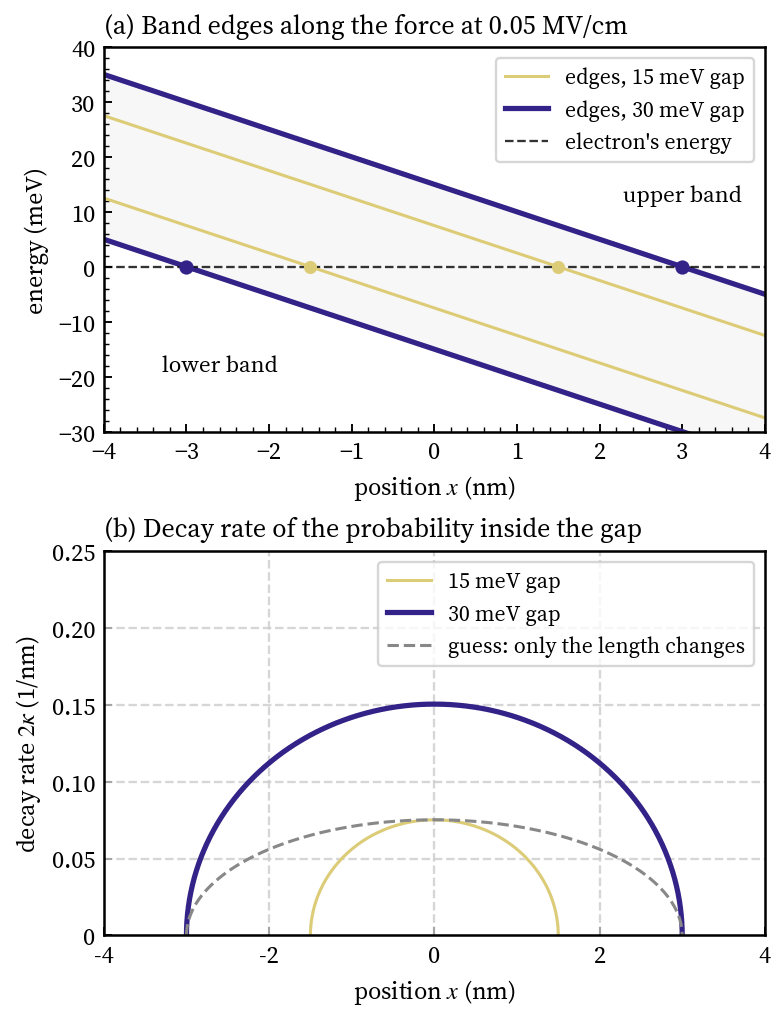

An electron driven by a constant force through a weak superlattice meets a small gap between two bands. In panel (a) its total energy is the horizontal dashed line, and between two dots of the same colour that line lies in the gap. There the wave decays, with local amplitude decay rate $\kappa$. Panel (b) shows $2\kappa$, the rate for the probability, in a two-band model.

The chance $P$ of crossing to the upper band in one passage isn't plotted, but it can be measured as an area:

$$P=e^{-A},\qquad A=\int 2\kappa\,dx .$$

Each arch is half an ellipse, so $A=\tfrac{\pi}{2}\times$ half-width $\times$ height. Read both lengths from the dark blue arch: you should find $A\approx0.7$, hence $P\approx0.5$. Decay estimates usually need a large exponent; here the exact solution of the linear two-band crossing gives the same law, so even this small $A$ may be used. Scattering is left out.

Now halve the gap in two steps. Going from the dark blue arch to the dashed one halves the height; going on to the yellow one halves the width. The exponent falls to a quarter, and $P$ rises to $e^{-0.7/4}\approx0.84$. At fixed force and lattice period, $A$ therefore grows as the square of the gap.